\section*{The missing-area sum rule when the conductivity depends on temperature}

The missing-area sum rule equates the area between a heating curve and its final value to a volume integral over the steady temperature field. It assumes a thermal conductivity independent of temperature. If the conductivity of a uniformly heated slab falls with temperature, the area exceeds the integral at first order in the power.

\subsection*{Where the assumption enters}

A body obeys Fourier's law with conductivity $k$ and has a constant heat capacity per volume $\rho c$. Its temperature rise $u(\mathbf x,t)$ vanishes on a cold plate, and its other faces are adiabatic. Starting from $u=0$, a power $P$ is switched on at $t=0$ with profile $f$, where $\int f\,dV=1$:
\begin{equation}\label{eq:heat}
\rho c\,\partial_t u=\nabla\cdot(k\nabla u)+Pf .
\end{equation}
The sensor averages with the same profile, so the thermal impedance is $Z(t)=P^{-1}\int fu\,dV$. We take $u$ to settle to a steady field $u_\infty$, with $R=Z(\infty)$, and define
\begin{equation}
M=\int_0^\infty[R-Z(t)]\,dt,\qquad S=\int\rho c\,(u_\infty/P)^2\,dV .
\end{equation}
Let $k_0$ be the conductivity at the plate temperature, and let $\theta$ solve $-\nabla\cdot(k_0\nabla\theta)=f$ with the boundary conditions of $u$.

For $k=k_0$ the steady field is $u_\infty=P\theta$, and Green's identity gives
\begin{equation}\label{eq:green}
\int\theta\,\nabla\cdot(k_0\nabla u)\,dV=-\int fu\,dV=-PZ .
\end{equation}
The assumption enters in $u_\infty=P\theta$ and in identifying the conduction term of \eqref{eq:heat} with $\nabla\cdot(k_0\nabla u)$. Multiplying \eqref{eq:heat} by $\theta$ and integrating over the volume gives $\frac{d}{dt}\int\rho c\,\theta u\,dV=P(R-Z)$. Integration over time yields the sum rule,
\begin{equation}\label{eq:rule}
M=\int\rho c\,\theta^2\,dV=\sum_i R_i\tau_i ,
\end{equation}
where the last form follows from the eigenmode expansion $Z=\sum_iR_i(1-e^{-t/\tau_i})$.

\subsection*{Dropping the assumption}

Let $k=k_0(1-\beta u)$. The Kirchhoff variable $U=u-\beta u^2/2$ satisfies $k\nabla u=k_0\nabla U$ and the same boundary conditions as $u$. Hence $U_\infty=P\theta$, and provided $2\beta P\theta<1$ everywhere,
\begin{equation}\label{eq:steady}
u_\infty=\frac{1-\sqrt{1-2\beta P\theta}}{\beta}=P\theta+\frac{\beta}{2}P^2\theta^2+O(\beta^2).
\end{equation}
Green's identity \eqref{eq:green} now applies to $U$, while the sensor still reads $u$. The same multiplication by $\theta$ gives
\begin{equation}
\frac{d}{dt}\int\rho c\,\theta u\,dV=\int f\,(U_\infty-U)\,dV
=P(R-Z)-\frac{\beta}{2}\int f\,(u_\infty^2-u^2)\,dV .
\end{equation}
Integrating over time, with no expansion in $\beta$,
\begin{equation}\label{eq:general}
M=\frac1P\int\rho c\,\theta u_\infty\,dV+\frac{\beta}{2P}\int_0^\infty\!dt\int f\,(u_\infty^2-u^2)\,dV .
\end{equation}
The second term involves the transient itself. It carries a factor $\beta$, so to first order it can be evaluated with the constant-conductivity solution.

\subsection*{First correction for the slab}

A uniformly heated slab of thickness $L$ and area $A$ has $f=1/(AL)$ and touches the plate at $x=0$. Define
\begin{equation}
s=\frac xL,\qquad r=\frac{L}{k_0A},\qquad t_0=\frac{\rho cL^2}{k_0},\qquad \varepsilon=\beta Pr ,
\end{equation}
and take $|\varepsilon|\ll1$. Then $\theta=rg$ with $g=s-s^2/2$, and the integrals of $g$, $g^2$ and $g^3$ over $0\le s\le1$ are $1/3$, $2/15$ and $2/35$. At $\varepsilon=0$ the resistance is $R_0=r/3$, the missing area is $M_0=2rt_0/15$, and the transient is $u=Pr(g-w)$ with
\begin{equation}
w=\sum_{i=0}^\infty\frac{2}{\lambda_i^3}\sin(\lambda_is)\,e^{-\lambda_i^2t/t_0},\qquad \lambda_i=\left(i+\tfrac12\right)\pi .
\end{equation}
Averaging over $s$ gives $R_i=2r/\lambda_i^4$ and $\tau_i=t_0/\lambda_i^2$. The values of $\zeta(6)$ and $\zeta(8)$ give $\sum_i\lambda_i^{-6}=1/15$ and $\sum_i\lambda_i^{-8}=17/630$; the first of these confirms \eqref{eq:rule}.

By \eqref{eq:steady}, the first term of \eqref{eq:general} is $rt_0(2/15+\varepsilon/35)$ to first order. In the second term, $u_\infty^2-u^2=P^2r^2(2gw-w^2)$ at leading order, and orthogonality of the sines gives
\begin{equation}\label{eq:modes}
\int_0^\infty\!\frac{dt}{t_0}\int_0^1 2gw\,ds=4\sum_i\lambda_i^{-8},\qquad
\int_0^\infty\!\frac{dt}{t_0}\int_0^1 w^2\,ds=\sum_i\lambda_i^{-8}.
\end{equation}
The second term is therefore $17\varepsilon rt_0/420$. Adding the two, and computing $S$ and $R$ from \eqref{eq:steady}, we find to first order
\begin{equation}
M=M_0\left(1+\frac{29}{56}\varepsilon\right),\qquad
S=M_0\left(1+\frac37\varepsilon\right),\qquad
R=R_0\left(1+\frac{\varepsilon}{5}\right).
\end{equation}
The corrected sum rule for the slab is
\begin{equation}
M=S\left[1+\frac{5}{56}\varepsilon+O(\varepsilon^2)\right].
\end{equation}

For cooling from $u_\infty$ with the power switched off, let $M_{\mathrm c}=P^{-1}\int_0^\infty dt\int fu\,dV$, which equals $M$ when $k$ is constant. Repeating the steps gives \eqref{eq:general} with $u^2$ in place of $u_\infty^2-u^2$. Now $u=Prw$ at leading order, so the second integral in \eqref{eq:modes} yields
\begin{equation}
M_{\mathrm c}=M_0\left(1+\frac{53}{168}\varepsilon\right)=S\left(1-\frac{19}{168}\varepsilon\right)
\end{equation}
to first order. For small positive $\varepsilon$, the steady integral thus lies between the cooling and heating areas.

\subsection*{Size in a silicon slab}

Take $L$ = 0.5~mm, $A$ = 1~cm$^2$ and $P$ = 300~W. For $k_0$ we use 130~W/(m\,K), the compiled value for silicon (Ioffe Institute), taken to apply at the plate temperature. We assume $\rho c$ = 1.6~J/(cm$^3$\,K) and $\beta$ = 0.004~K$^{-1}$, so the times and corrections below are those of this model.

With constant conductivity, $R_0$ = 0.0128~K/W, $t_0$ = 3.08~ms and $M_0$ = 0.0158~K\,ms/W. The adiabatic face rises by $Pr/2$ = 5.77~K. The expansion parameter is $\varepsilon$ = 0.0462, which gives the following first-order changes.

\begin{center}
\begin{tabular}{lcr}
Quantity & First-order term & Value (\%) \\
\hline
$R/R_0-1$ & $\varepsilon/5$ & 0.92 \\
$M/M_0-1$ & $29\varepsilon/56$ & 2.39 \\
$S/M_0-1$ & $3\varepsilon/7$ & 1.98 \\
$M/S-1$ & $5\varepsilon/56$ & 0.41 \\
$M_{\mathrm c}/S-1$ & $-19\varepsilon/168$ & -0.52 \\
\end{tabular}
\end{center}

These relative changes are independent of $\rho c$ and proportional to $\beta LP/(k_0A)$. Using the actual steady field in the volume integral accounts for $24/29$ of the first-order shift of $M$. The remaining $5/29$ is the violation of the sum rule, whose first-order term $5\varepsilon/56$ reaches 1\,\% in this slab at $P$ = 730~W.

Compared with the steady integral $S$, the heating area $M$ grows faster with power and the cooling area $M_{\mathrm c}$ more slowly, as the plot of their first-order changes shows for the slab with $L$ = 0.5~mm, $A$ = 1~cm$^2$ and $\beta$ = 0.004~K$^{-1}$. All three start from $M_0$, and the gaps between them, which measure the violation of the sum rule, are smaller than their common rise. The vertical line marks the power at which the first-order gap between $M$ and $S$ reaches 1\,\% of $M_0$.

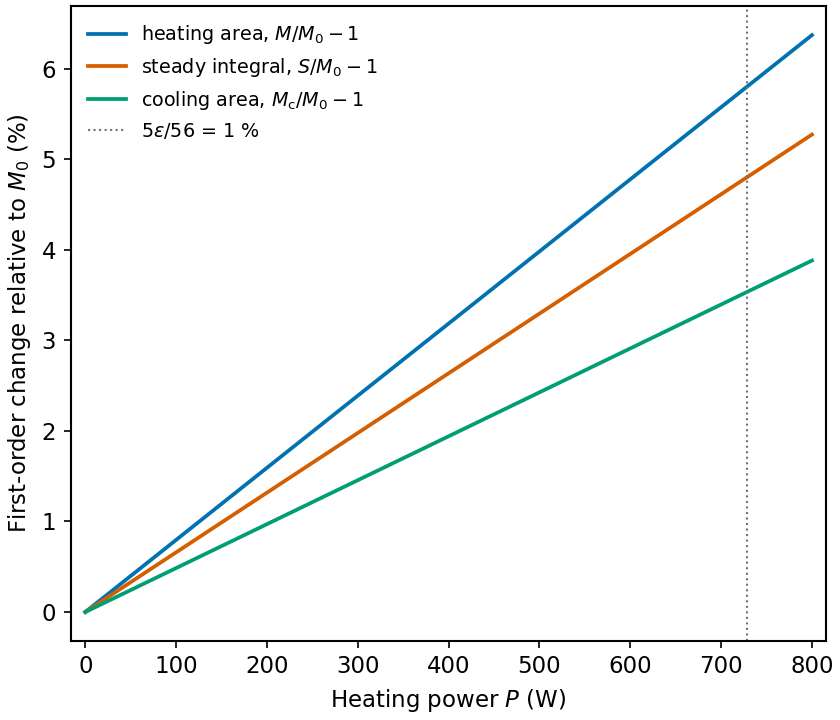

